Dear Clara,

The squared frequencies of all branches at one wavevector add up to the trace of the dynamical matrix, so their sum can be found without diagonalising anything. For a rigid-ion model of KBr this sum is the same at every point of your [100] scan, and the lattice constant, the bulk modulus and the masses fix it. Here is the derivation.

## 1. Premises and conventions

The crystal is infinite and harmonic, with $n$ atoms per primitive cell of volume $v$. Atom $k$ of cell $l$ has mass $M_k$ and rest position $\mathbf r_{lk}=\mathbf R_l+\boldsymbol\tau_k$. The force constants are the second derivatives of the potential energy $E$ at equilibrium,

$$\Phi_{\alpha\beta}(lk,l'k')=\frac{\partial^2E}{\partial u_{lk\alpha}\,\partial u_{l'k'\beta}} .$$

They are symmetric under exchange of the two index sets and depend on $l'-l$ alone. I write "Tr" for a trace over all indices of a matrix. For $\Phi(lk,l'k')$ that means the three Cartesian directions, and for $D$ it means all $3n$ components.

Inserting $u_{lk\alpha}=M_k^{-1/2}e_{k\alpha}\exp(i\mathbf q\cdot\mathbf r_{lk}-i\omega t)$ into Newton's equations gives $\omega^2e=D(\mathbf q)e$ with

$$D_{k\alpha,k'\beta}(\mathbf q)=\frac{1}{\sqrt{M_kM_{k'}}}\sum_l\Phi_{\alpha\beta}(0k,lk')\,e^{i\mathbf q\cdot(\mathbf r_{lk'}-\mathbf r_{0k})}. \tag{1}$$

Exchange symmetry and translation give $\Phi_{\alpha\beta}(0k,lk')=\Phi_{\beta\alpha}(0k',-l\,k)$. The separation vector belonging to the right-hand side is the negative of the one in (1), so complex conjugation of (1) interchanges its index pairs. Hence $D$ is Hermitian, and its $3n$ eigenvalues $\omega_j^2(\mathbf q)$ are real.

## 2. The sum rule and its zone average

The trace of a Hermitian matrix is the sum of its eigenvalues. In the diagonal blocks $k'=k$ the phase in (1) reduces to $\mathbf q\cdot\mathbf R_l$, so

$$\sum_{j=1}^{3n}\omega_j^2(\mathbf q)=\mathrm{Tr}\,D(\mathbf q)=\sum_k\frac1{M_k}\sum_l\mathrm{Tr}\,\Phi(0k,lk)\,e^{i\mathbf q\cdot\mathbf R_l}. \tag{2}$$

Force constants between different sublattices sit in off-diagonal blocks. They enter (2) through the self-term $l=0$, because a rigid translation of the crystal produces no force:

$$\Phi(0k,0k)=-\sum_{(l,k')\neq(0,k)}\Phi(0k,lk'). \tag{3}$$

Now average over the Brillouin zone, whose volume is $(2\pi)^3/v$. I assume that $\sum_l|\mathrm{Tr}\,\Phi(0k,lk)|$ is finite, so that sum and integral may be interchanged. Since

$$\frac{v}{(2\pi)^3}\int_{\rm BZ}e^{i\mathbf q\cdot\mathbf R_l}\,d^3q=\delta_{l0},$$

the self-terms survive:

$$3n\langle\omega^2\rangle=\sum_k\frac{\mathrm{Tr}\,\Phi(0k,0k)}{M_k}. \tag{4}$$

Here $\langle\omega^2\rangle$ is the mean over all branches and the whole zone.

If forces act between different sublattices and not within one, then $\Phi(0k,lk)=0$ for $l\neq0$. Equation (2) loses its phases, and the sum at each $\mathbf q$ equals the average (4). The weaker condition $\mathrm{Tr}\,\Phi(0k,lk)=0$ for $l\neq0$ is already sufficient. Coulomb forces make use of it.

## 3. Why point charges drop out

Let the energy be a sum of central pair potentials. For one pair with separation $\mathbf r$ and potential $\varphi(r)$,

$$\partial_\alpha\partial_\beta\varphi=\varphi''\,\hat r_\alpha\hat r_\beta+\frac{\varphi'}{r}\left(\delta_{\alpha\beta}-\hat r_\alpha\hat r_\beta\right). \tag{5}$$

The separation is a difference of two positions. The pair therefore contributes minus this matrix to the force constant between its partners and, by (3), plus this matrix to the self-term of each partner. The trace of (5) is the Laplacian,

$$\nabla^2\varphi=\varphi''+\frac{2\varphi'}{r}. \tag{6}$$

For rigid point ions with charges $Q_k$ the Coulomb part is $\varphi=Q_kQ_{k'}/(4\pi\varepsilon_0r)$. Then $\varphi''=2\varphi/r^2$ and $2\varphi'/r=-2\varphi/r^2$, so (6) vanishes at every nonzero separation. This is Laplace's equation.

The lattice sums need a definition, because the elements of (5) fall off as $1/r^3$. I multiply each pair's matrix by a weight $\exp(-\eta r^2)$, sum at fixed $\mathbf q\neq0$, and let $\eta\to0^+$. Each weighted matrix is traceless, so each weighted sum is traceless, and so is the limit. This holds for the self-terms and for the terms with $l\neq0$ separately. At $\mathbf q=0$ I take the limit along a chosen direction. Individual Coulomb elements may depend on that direction, but their trace is zero for all of them.

Neutrality enters as follows. If the cell charge $\sum_kQ_k$ were not zero, a uniform background of density $\rho_b=-\sum_kQ_k/v$ would have to compensate it. Its potential obeys $\nabla^2V_b=-\rho_b/\varepsilon_0$ at the ions themselves, and the self-term of ion $k$ would gain the trace $Q_k\nabla^2V_b=Q_k\sum_{k'}Q_{k'}/(\varepsilon_0v)$. In a neutral crystal this is zero, and the Coulomb forces leave no trace in (2) or (4).

## 4. Rock salt with nearest-neighbour repulsion

I model KBr as rigid ions of charge $\pm Ze$ on the rock-salt lattice, with cubic lattice constant $a$ and nearest-neighbour distance $r_0=a/2$. Besides the Coulomb forces, a central short-range potential $\varphi(r)$ acts between nearest neighbours, which belong to different sublattices. Each ion has six of them. From (6) the self-term trace is $6(\varphi''+2\varphi'/r_0)$ for either species, with derivatives taken at $r_0$. Therefore

$$S\equiv\sum_{j=1}^{6}\omega_j^2(\mathbf q)=\frac{6}{\mu}\left(\varphi''+\frac{2\varphi'}{r_0}\right),\qquad \frac1\mu=\frac1{M_{\rm K}}+\frac1{M_{\rm Br}}, \tag{7}$$

independent of $\mathbf q$.

The bracket follows from the compressibility. Under uniform dilation the ions stay on their symmetric sites, and the static energy per ion pair is

$$U(r)=-\frac Cr+6\varphi(r).$$

The constant $C$ contains the charge and the Madelung sum. Its value will not be needed. The volume per pair is $v=a^3/4=2r^3$, so $dv=6r^2\,dr$ and

$$\frac{d^2U}{dv^2}=\frac1{6r^2}\frac{d}{dr}\left(\frac{U'}{6r^2}\right)=\frac{1}{36r^4}\left(U''-\frac{2U'}{r}\right).$$

I assume zero pressure, hence $U'(r_0)=0$. The bulk modulus is then

$$B=v\frac{d^2U}{dv^2}=\frac{U''(r_0)}{18r_0}. \tag{8}$$

Next form $U''+2U'/r$ at $r_0$. The term $-C/r$ drops out by Laplace's equation, and the term $2U'/r_0$ is zero by equilibrium. What remains is

$$6\left(\varphi''+\frac{2\varphi'}{r_0}\right)=U''(r_0)=18r_0B. \tag{9}$$

With (7) this gives the result for the model,

$$\boxed{\,S=\frac{18r_0B}{\mu}=\frac{9aB}{\mu}\,} \tag{10}$$

and, since $3n=6$, $\langle\omega^2\rangle=S/6$. Neither the ionic charge nor the form of $\varphi$ appears once $a$ and $B$ are given.

## 5. What this means along [100]

For $\mathbf q=(q,0,0)$, rotations by 90° about the $x$ axis and reflections $y\to-y$ leave $\mathbf q$ and the crystal unchanged. The dynamical matrix therefore splits into a longitudinal $2\times2$ block and two equal transverse ones. With L and T for the polarisation and A and O for the lower and upper root of each block, (10) reads

$$\omega_{\rm LA}^2+\omega_{\rm LO}^2+2\left(\omega_{\rm TA}^2+\omega_{\rm TO}^2\right)=S. \tag{11}$$

Three of these frequencies at one $q$, together with $S$, determine the fourth.

The short-range part of the blocks shows where the dispersion resides. Two neighbours lie along $x$ and four across it, so by (5) every diagonal element is $(2\varphi''+4\varphi'/r_0)/M_k$. The off-diagonal elements are

$$D_{\rm L}=-\frac{2\varphi''\cos qr_0+4\varphi'/r_0}{\sqrt{M_{\rm K}M_{\rm Br}}},\qquad
D_{\rm T}=-\frac{2\varphi''+(2\varphi'/r_0)(1+\cos qr_0)}{\sqrt{M_{\rm K}M_{\rm Br}}}.$$

All the $q$ dependence of this part is off the diagonal. The Coulomb part does add $q$-dependent diagonal elements, but their sum over the three directions is zero for each sublattice.

You can also see what a violation would look like. Add a central potential $\psi_k$ between the twelve nearest ions of the same species, and let $t_k=\psi_k''+2\psi_k'/r$ at their separation $r=a/\sqrt2$. The self-term gains $12t_k$, and each of the twelve force constants gains the trace $-t_k$. With $c_x=\cos(q_xa/2)$ and so on, (2) gives the additional term

$$\Delta\,\mathrm{Tr}\,D(\mathbf q)=\sum_k\frac{t_k}{M_k}\left[12-4(c_xc_y+c_yc_z+c_zc_x)\right]. \tag{12}$$

Along [100] the bracket becomes $8[1-\cos(qa/2)]$. It rises from 0 at the zone centre to 16 at the zone boundary $q=2\pi/a$, while its average over the zone is 12. For harmonic frequencies, a variation of the left side of (11) with $q$ thus reveals force constants within a sublattice whose traces do not vanish.

## 6. Numbers for KBr, approaching the zone centre along [100]

As inputs of the model I take the compiled values $a$ = 6.6 Å (300 K, listed by Wikipedia) and $B$ = 15.4 GPa (listed by Toher 2017), with masses of 39.0983 amu for K and 79.904 amu for Br. Equation (10) gives

$S$ = 2.098 × 10²⁷ s⁻².

The root-mean-square angular frequency of all modes is $\sqrt{S/6}$ = 1.87 × 10¹³ s⁻¹, or 12.3 meV as a phonon energy.

To watch the Coulomb terms cancel, let $q\to0$ along [100]. The three acoustic frequencies vanish, since a common translation of both sublattices meets no restoring force and creates no polarisation in a neutral cell. In the optical modes the sublattices move rigidly against each other with relative displacement $w=u_{\rm K}-u_{\rm Br}$.

By cubic symmetry the short-range stiffness is one third of the trace (9), which is $6r_0B=3aB$. The static Coulomb field gradient at an ion site is both isotropic and traceless, hence zero. The polarisation is $P=Zew/v$, and the Lorentz relation for sites of cubic symmetry gives the local field $E+P/(3\varepsilon_0)$. The relative motion therefore obeys

$$\mu\ddot w=-3aB\,w+Ze\left(E+\frac{P}{3\varepsilon_0}\right).$$

In electrostatics the macroscopic field $E$ is zero for a transverse wave and $-P/\varepsilon_0$ for a longitudinal one. Hence

$$\omega_{\rm TO}^2=\frac1\mu\left(3aB-\frac{Z^2e^2}{3\varepsilon_0v}\right),\qquad
\omega_{\rm LO}^2=\frac1\mu\left(3aB+\frac{2Z^2e^2}{3\varepsilon_0v}\right). \tag{13}$$

The charge lowers two squares by one share each and raises the third by two shares. For an assumed charge number $Z$ = 1 the model gives:

| Mode at $q\to0$ along [100] | $\hbar\omega$ (meV) | Contribution to $S$ (s⁻²) |
|---|---|---|
| LO, polarised along $x$ | 23.9 | 1.316 × 10²⁷ |
| TO, polarised along $y$ and $z$ | 13.0 | 7.821 × 10²⁶ (both together) |
| Three acoustic modes | 0 | 0 |

The last column adds up to the value of $S$ found from $a$, $B$ and the masses. Another choice of $Z$ would move the two optical energies apart or together and leave that total unchanged.

How does the ionic charge divide $S$ among the optical modes at $q\to0$ along [100]? The figure shows the LO contribution, that of both TO modes together, and their sum as functions of $Z$, with $a$ = 6.6 Å, $B$ = 15.4 GPa and the masses held fixed. As $Z$ grows, the LO contribution rises by exactly what the TO modes lose, and the sum stays level.

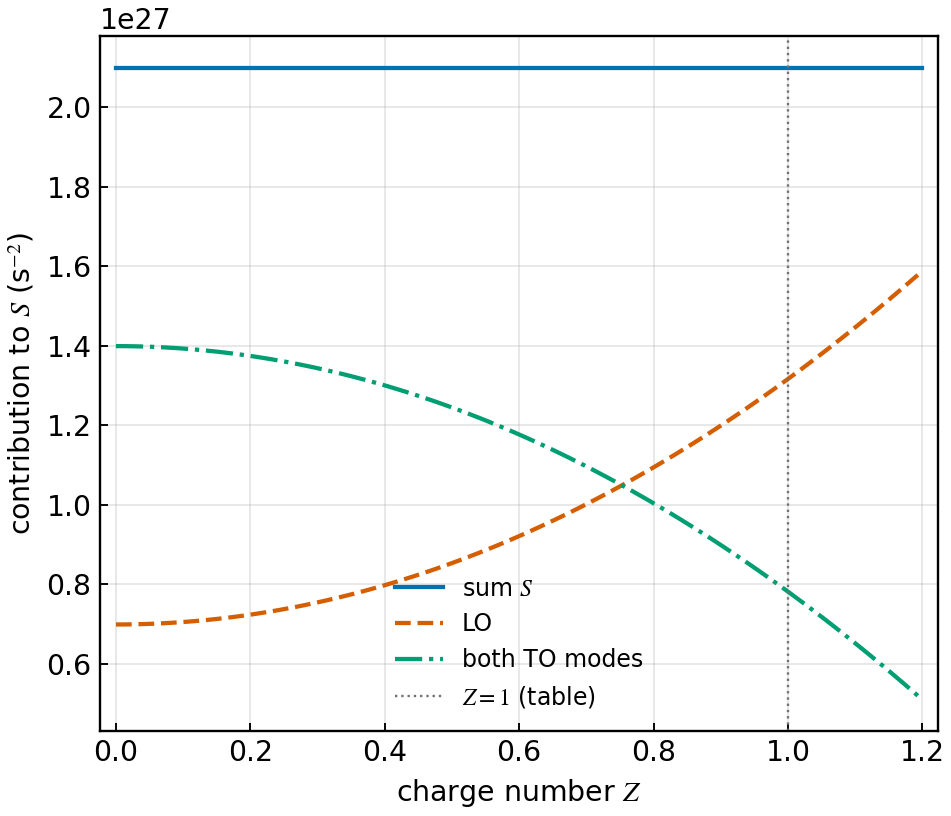

With best wishes,

Henrik